# Fermi-liquid violation of the NCA at the Fermi level

## 1. Premises

**Model.** An impurity level $\epsilon_f$ with $N\ge2$ flavours and $U=\infty$ is either empty (index 0) or singly occupied (index 1, $N$ states). Each flavour hybridises with amplitude $V$ with its own band, of constant density of states $\rho$ on $[-D,D]$. Energies are measured from the Fermi level, and $\hbar=k_B=1$. Define

$$\Delta=\pi\rho V^2,\qquad \gamma=\frac{\Delta}{\pi},\qquad \alpha=\frac1{N+1},\qquad \theta=\pi\alpha .$$

The occupation $n_f$ is summed over flavours; the Green function $G_f$ is per flavour. Spectra are $A_j(\omega)=-\mathrm{Im}\,G_j(\omega+i0)/\pi$ for $j=0,1,f$.

**Approximation.** With $F(\epsilon)=1/(e^{\epsilon/T}+1)$, the non-crossing approximation (NCA) is defined by the resolvents $G_0=1/(z-\Sigma_0)$ and $G_1=1/(z-\epsilon_f-\Sigma_1)$, where

$$\Sigma_0(z)=N\gamma\int_{-D}^{D}d\epsilon\,F(\epsilon)\,G_1(z+\epsilon),\qquad \Sigma_1(z)=\gamma\int_{-D}^{D}d\epsilon\,F(\epsilon)\,G_0(z+\epsilon). \tag{1}$$

The occupied spectra are $a_i(\omega)=e^{-\omega/T}A_i(\omega)/Z$ for $i=0,1$, with $Z$ fixed by

$$\int a_0\,d\omega=1-n_f,\qquad N\int a_1\,d\omega=n_f. \tag{2}$$

The physical Green function is the convolution

$$G_f(z)=\int d\epsilon\,\big[a_0(\epsilon)\,G_1(\epsilon+z)-a_1(\epsilon)\,G_0(\epsilon-z)\big]. \tag{3}$$

**Limits.**

- (P1) $T\to0$ is taken before $\omega\to0$. The $G_i$ are then real and negative below a threshold $E_0$, the lowest energy at which one of them is singular. The $a_i$ become integrable functions that vanish above $E_0$.
- (P2) $D\to\infty$ at fixed $n_f$, so that band-edge terms $G_i(\omega-D)$ drop out.

Remainders in the threshold expansions are taken at fixed $N$ and $n_f$.

## 2. Resolvents near threshold

At $T=0$, (1) reads $\Sigma_0(\omega)=N\gamma\int_{\omega-D}^{\omega}G_1\,d\epsilon$ and $\Sigma_1(\omega)=\gamma\int_{\omega-D}^{\omega}G_0\,d\epsilon$. Put $x=E_0-\omega$ and $g_i=-1/G_i$, which is positive for $x>0$. Differentiate and use (P2):

$$\frac{dg_0}{dx}=1+\frac{N\gamma}{g_1},\qquad \frac{dg_1}{dx}=1+\frac{\gamma}{g_0}. \tag{4}$$

Let $w=g_0/\gamma$ and $s=g_1/\gamma$. Dividing the two equations gives $(1+1/w)\,dw=(1+N/s)\,ds$, so

$$w\,e^{w}=\kappa\,s^Ne^{s}, \tag{5}$$

with an integration constant $\kappa>0$. Equations (4) are regular while both $g_i$ are positive, so the threshold is where one of them vanishes. By (5) they vanish together. The second equation of (4) then integrates to

$$x=\gamma\int_0^s\frac{w}{1+w}\,ds'. \tag{6}$$

For small $s$ and $N\ge2$, (5) gives $w=\kappa s^N[1+s+O(s^2)]$. Hence

$$x=\gamma\kappa\,s^{N+1}\Big[\alpha+\frac{s}{N+2}+O(s^2)\Big].$$

Define $E_*=\alpha\gamma\kappa$ and $t=(x/E_*)^\alpha$. Then $t=s+s^2/(N+2)+O(s^3)$ is analytic in $s$ and invertible near $s=0$:

$$s=t\Big[1-\frac{t}{N+2}+O(t^2)\Big],\qquad w=\kappa t^N\Big[1+\frac{2t}{N+2}+O(t^2)\Big].$$

With $\gamma\kappa t^N=x/(\alpha t)$ the resolvents are

$$G_1=-\frac1\gamma\Big[\frac1t+\frac1{N+2}+O(t)\Big],\qquad G_0=-\frac{\alpha t}{x}\Big[1-\frac{2t}{N+2}+O(t^2)\Big]. \tag{7}$$

The series in $t$ converge near zero, so they can be continued above threshold. For $\omega=E_0+y+i0$ one has $x=ye^{-i\pi}$ and $t=\tau e^{-i\theta}$, with $\tau=(y/E_*)^\alpha$. The constant in $G_1$ is real and drops out of the spectrum:

$$A_1=\frac{\sin\theta}{\pi\gamma\,\tau}\big[1+O(\tau^2)\big],\qquad A_0=\frac{\alpha\tau}{\pi y}\Big[\sin\theta-\frac{2\tau\sin2\theta}{N+2}+O(\tau^2)\Big]. \tag{8}$$

Thus $A_1\propto y^{-1/(N+1)}$ and $A_0\propto y^{-N/(N+1)}$ at threshold. The exponents sum to $-1$ and do not contain $\kappa$.

## 3. Occupied spectra and filling

Take the imaginary part of (1) and multiply by $e^{-\omega/T}/Z$. Since $e^{\epsilon/T}F(\epsilon)=F(-\epsilon)$,

$$\frac{a_0(\omega)}{|G_0(\omega)|^2}=N\gamma\int_{-D}^{D} d\epsilon\,F(-\epsilon)\,a_1(\omega+\epsilon).$$

The same holds with indices 0 and 1 exchanged and $N\gamma$ replaced by $\gamma$. Under (P1) and (P2), with the $a_i$ written as functions of $x$,

$$u_0\equiv\frac{a_0g_0^2}{\gamma}=N\int_0^xa_1\,dx',\qquad u_1\equiv\frac{a_1g_1^2}{\gamma}=\int_0^xa_0\,dx'. \tag{9}$$

Differentiate, and change to the variable $s$ with (6):

$$\frac{du_0}{ds}=\frac{N w\,u_1}{s^2(1+w)},\qquad \frac{du_1}{ds}=\frac{u_0}{w(1+w)}. \tag{10}$$

Substitution, with $dw/ds=(1+N/s)\,w/(1+w)$, verifies the solution

$$u_1=C\,\frac{1+w}{w}\,J,\qquad u_0=C\Big[\frac{w}{1+w}-\Big(1+\frac Ns\Big)J\Big],\qquad J(s)=\int_0^s\frac{w\,ds'}{(1+w)^3}. \tag{11}$$

A second, independent solution is $u_1=(1+w)/w$, $u_0=-(1+N/s)$. It diverges at $s=0$, whereas (9) requires $u_i(0)=0$, so it is excluded.

**Normalisation.** By (2) and (9), $u_0(\infty)=n_f$ and $u_1(\infty)=1-n_f$. By (11), these limits are $C[1-J(\infty)]$ and $CJ(\infty)$. Their sum gives $C=1$. Writing $J(\infty)$ as an integral over $w$,

$$n_f=1-J(\infty)=\int_0^\infty\frac{dw}{(1+w)^2}\,\frac{N}{N+s(w)}. \tag{12}$$

At fixed $w$, (5) makes $s$ fall from $\infty$ to 0 as $\kappa$ rises from 0 to $\infty$. So $\kappa$ labels the fillings $0<n_f<1$ one to one.

**Threshold forms.** For small $s$, $J=\kappa s^{N+1}[\alpha+s/(N+2)+O(s^2)]$. Then (11) gives

$$u_1=\alpha s\Big[1-\frac{s}{N+2}+O(s^2)\Big],\qquad u_0=\alpha w\Big[1-\frac{2s}{N+2}+O(s^2)\Big].$$

Insert these in $a_1=u_1/(\gamma s^2)$ and $a_0=u_0/(\gamma w^2)$, and express $s$ and $w$ through $t$:

$$a_1=\frac{\alpha}{\gamma t}\big[1+O(t^2)\big],\qquad a_0=\frac{\alpha^2t}{x}\Big[1-\frac{4t}{N+2}+O(t^2)\Big]. \tag{13}$$

## 4. The spectrum at the Fermi level

The $a_i$ vanish above threshold and the $A_i$ below it. In the imaginary part of (3), one term therefore survives for each sign of $\omega$. With the $A_i$ written as functions of $y$,

$$A_f(\omega>0)=\int_0^{\omega}a_0(x)\,A_1(\omega-x)\,dx,\qquad A_f(\omega<0)=\int_0^{|\omega|}a_1(x)\,A_0(|\omega|-x)\,dx .$$

Insert (8) and (13). Each term is an Euler beta integral,

$$\int_0^{\Omega}x^{p-1}(\Omega-x)^{q-1}dx=\Omega^{p+q-1}B(p,q).$$

In the leading term $p+q=1$, so both $|\omega|$ and $E_*$ cancel. For either sign of $\omega$ it equals

$$\frac{\alpha^2\sin\theta}{\pi\gamma}\,B(\alpha,1-\alpha)=\frac{\alpha^2}{\gamma},$$

by the reflection formula $B(\alpha,1-\alpha)=\pi/\sin\theta$. The next term carries $B(2\alpha,1-\alpha)\,|\omega/E_*|^\alpha$. It comes from $a_0$ for $\omega>0$ and from $A_0$ for $\omega<0$. The result is

$$\boxed{A_f(\omega)=\frac{\pi}{(N+1)^2\Delta}\Big[1-b_\pm\Big|\frac{\omega}{E_*}\Big|^{1/(N+1)}+O\big(|\omega|^{2/(N+1)}\big)\Big]} \tag{14}$$

where $\pm$ is the sign of $\omega$ and

$$b_+=\frac{4\sin\theta}{\pi(N+2)}\,B(2\alpha,1-\alpha),\qquad b_-=b_+\cos\theta .$$

The value $A_f(0)$ does not contain $\kappa$, so it is the same at every filling. Since $0<\theta\le\pi/3$, both $b_\pm$ are positive. The spectrum has an asymmetric cusp at $\omega=0$, a local maximum with infinite slope on both sides.

## 5. The full Green function at the Fermi level

The self-energy requires $\mathrm{Re}\,G_f$ as well. In the variable $x$, (3) is

$$G_f(z)=\int_0^\infty dx\,\Big[\frac{a_1(x)}{g_0(x+z)}-\frac{a_0(x)}{g_1(x-z)}\Big].$$

At $z=0$ each term behaves as $1/x$ at small $x$. Therefore set $z=i\eta$, split the integral at $x=\Lambda$, and let $\eta\to0^+$ first and $\Lambda\to0$ afterwards.

**Outer part, $x>\Lambda$.** Here $z$ can be set to zero. By (6), (9) and (10) the integrand is a total differential:

$$\Big[\frac{a_1}{g_0}-\frac{a_0}{g_1}\Big]dx=\frac1\gamma\Big[\frac{u_1}{s^2(1+w)}-\frac{u_0}{s\,w(1+w)}\Big]ds=-\frac1\gamma\,d\Big(\frac{u_1}{s}+\frac{u_0}{N}\Big).$$

The last bracket tends to $\alpha$ at $s=0$ and to $n_f/N$ at infinity. The outer part is $(\alpha-n_f/N)/\gamma$.

**Inner part, $x<\Lambda$.** The leading terms of (7) and (13) give

$$\frac{\alpha^2}{\gamma}\int_0^\Lambda dx\,\big[x^{-\alpha}(x+z)^{\alpha-1}-x^{\alpha-1}(x-z)^{-\alpha}\big].$$

Since $|x\pm i\eta|\ge x$, the higher terms contribute $O(\Lambda^\alpha)$, which vanishes in the limit. For $z>0$, substitute $v=x/(x+z)$ and use Gauss's integral for the digamma function $\psi$:

$$\int_0^\Lambda x^{p-1}(x+z)^{-p}dx=\int_0^{\Lambda/(\Lambda+z)}\frac{v^{p-1}dv}{1-v}=\ln\frac\Lambda z+\psi(1)-\psi(p)+o(1)$$

as $z/\Lambda\to0$. This continues analytically to $|\arg z|<\pi$. Apply it with $p=1-\alpha$, and with $p=\alpha$ and $z\to-z$. The inner part becomes

$$\frac{\alpha^2}{\gamma}\big[\ln(-i\eta)-\ln(i\eta)+\psi(\alpha)-\psi(1-\alpha)\big]=-\frac{\pi\alpha^2}{\gamma}\,(i+\cot\theta),$$

where $\psi(1-\alpha)-\psi(\alpha)=\pi\cot\theta$ was used.

**Sum.** With $\delta=\pi n_f/N$,

$$\Delta\,G_f(i0)=-(r+i\theta^2),\qquad r=\delta-\theta+\theta^2\cot\theta. \tag{15}$$

The imaginary part gives $\pi\Delta A_f(0)=\theta^2$, in agreement with (14).

## 6. Comparison with a Fermi liquid

Define the interaction self-energy $\Sigma$ by $G_f^{-1}=\omega-\epsilon_f+i\Delta-\Sigma$. In a Fermi liquid at $T=0$, $\Sigma$ is real and has a finite slope at $\omega=0$. For a wide flat band the Friedel sum rule then fixes the phase shift to be $\delta$:

$$\Delta\,G_f^{\rm FL}(i0)=-e^{i\delta}\sin\delta,\qquad A_f^{\rm FL}(0)=\frac{\sin^2(\pi n_f/N)}{\pi\Delta}. \tag{16}$$

The NCA departs from this in three ways.

**Shape.** A finite slope of $\Sigma$ gives a finite slope of $A_f$. The cusp in (14) contradicts this at every finite $N$.

**Height.** The ratio of the two values is

$$\frac{A_f(0)}{A_f^{\rm FL}(0)}=\frac{\theta^2}{\sin^2\delta}=\frac1{n_f^2}\Big[1-\frac2N+O(N^{-2})\Big], \tag{17}$$

where the expansion is at fixed $n_f$. Agreement at leading order in $1/N$ requires $n_f\to1$, and a relative error $-2/N$ then remains at the next order. At finite $N$, equality requires $\sin\delta=\theta$. This holds at one filling at most, and at none for $N=2$, where $\theta=\pi/3>1$.

**Causality.** Invert (15), and write $\tilde\epsilon=\epsilon_f+\mathrm{Re}\,\Sigma(0)$ and $\sigma=\mathrm{Im}\,\Sigma(0)$:

$$\tilde\epsilon=\frac{\Delta\,r}{r^2+\theta^4},\qquad \sigma=\Delta\Big[1-\frac{\theta^2}{r^2+\theta^4}\Big]. \tag{18}$$

A causal retarded self-energy has $\sigma\le0$. By (18), $\sigma>0$ whenever $r^2>\theta^2(1-\theta^2)$.

- For $N=2$ the right side is negative, so $\Sigma$ is acausal at every filling.
- For $N\ge3$, $\theta<1$, and $\Sigma$ is acausal when $r>\theta\sqrt{1-\theta^2}$. By (15) this means

$$n_f>n_c=\frac{N}{N+1}\Big[1-\theta\cot\theta+\sqrt{1-\theta^2}\Big].$$

Because $\theta^2\cot^2\theta=\theta^2/\sin^2\theta-\theta^2>1-\theta^2$, one has $n_c<N/(N+1)$. Every finite $N$ thus has an acausal range of fillings that extends to $n_f\to1$.

The NCA value of $\sigma$ lies above the Fermi-liquid value zero at every filling for $N=2$, while for $N=3$ and $N=4$ it crosses into the acausal region at $n_c$ = 0.625 and 0.731, respectively. The curves show $\sigma/\Delta$ from (18) against $n_f$ at fixed $N$, with no other parameter entering. Below $n_c$ the sign of $\sigma$ is the causal one, but the damping at the Fermi level is finite, which a Fermi liquid also excludes.

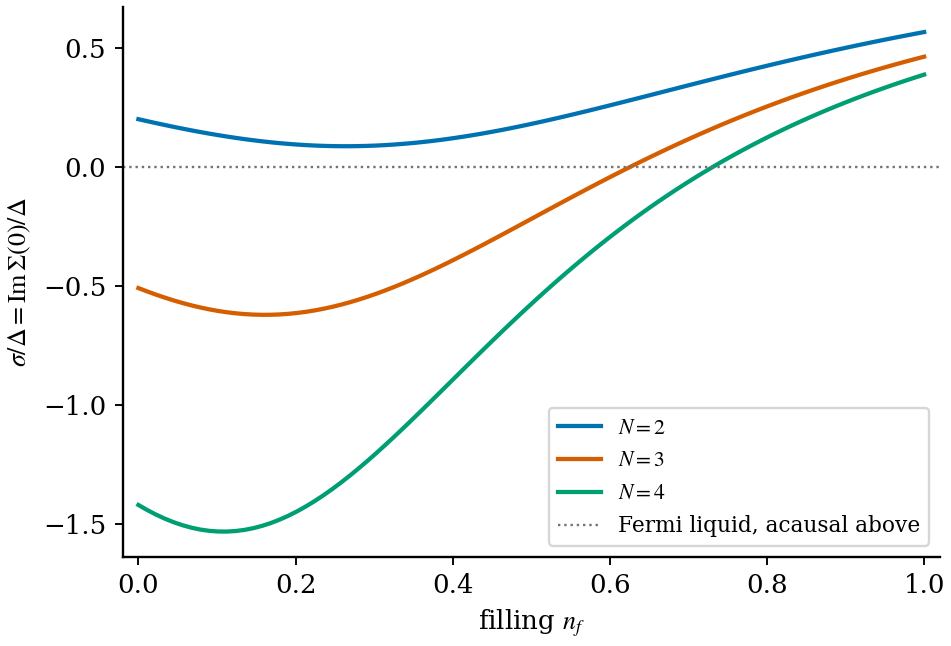

## 7. Illustration: the NCA as a DMFT solver

Take a $U=\infty$ Hubbard model with $N=2$ at $T\to0$. Its site energy is $\epsilon_f$, and its band energies $\epsilon_k$ have an assumed Lorentzian density $\Delta/[\pi(\epsilon^2+\Delta^2)]$.

In dynamical mean-field theory (DMFT) the lattice Green function is $G_k=1/(\zeta-\epsilon_k)$, with $\zeta=\omega+i0-\epsilon_f-\Sigma(\omega)$ and $\Sigma$ the impurity self-energy. Contour integration over the Lorentzian gives the local Green function

$$G_{\rm loc}=\frac{1}{\zeta+i\Delta\,\mathrm{sgn}(\mathrm{Im}\,\zeta)}.$$

For any causal trial $\Sigma$, $\mathrm{Im}\,\zeta>0$, and the hybridisation function is $\zeta-G_{\rm loc}^{-1}=-i\Delta$. The impurity problem is then the flat-band one of Section 1, understood in the limit (P2), and the solver returns (18).

Feeding this back gives $\zeta=-\tilde\epsilon-i\sigma$ at $\omega=0$, with $\sigma>0$. The lattice spectra are

$$A_k(0)=-\frac1\pi\,\frac{\sigma}{(\epsilon_k+\tilde\epsilon)^2+\sigma^2},\qquad A_{\rm loc}(0)=-\frac1\pi\,\frac{\Delta+\sigma}{\tilde\epsilon^2+(\Delta+\sigma)^2}. \tag{19}$$

Assume the model parameters $\Delta$ = 0.5 eV and $\kappa$ = 10, the latter setting the filling.

| Quantity | Equation | Value for the model |
|---|---|---|
| Filling $n_f$ | (12) | 0.720 |
| NCA value $A_f(0)$ | (14) | 0.698 eV$^{-1}$ |
| Fermi-liquid value $A_f^{\rm FL}(0)$ | (16) | 0.521 eV$^{-1}$ |
| Ratio of the two | (17) | 1.34 |
| Energy unit of the cusp $E_*$ | (14) | 0.531 eV |
| Cusp amplitudes $b_+$, $b_-$ | (14) | 0.566, 0.283 |
| Shifted level $\tilde\epsilon$ | (18) | 0.209 eV |
| $\sigma=\mathrm{Im}\,\Sigma(0)$ | (18) | 0.181 eV |
| Lattice value $A_{\rm loc}(0)$ | (19) | −0.427 eV$^{-1}$ |

The solver returns $\sigma$ = 0.361 $\Delta$, where a Fermi liquid has zero. By (19) the spectral weight at the Fermi level is then negative for every $k$, and $A_{\rm loc}(0)$ cannot equal the positive $A_f(0)$, as self-consistency demands. Every causal trial self-energy leads to this same output, so under (P1) and (P2) the DMFT loop of this model has no causal fixed point with the NCA as solver.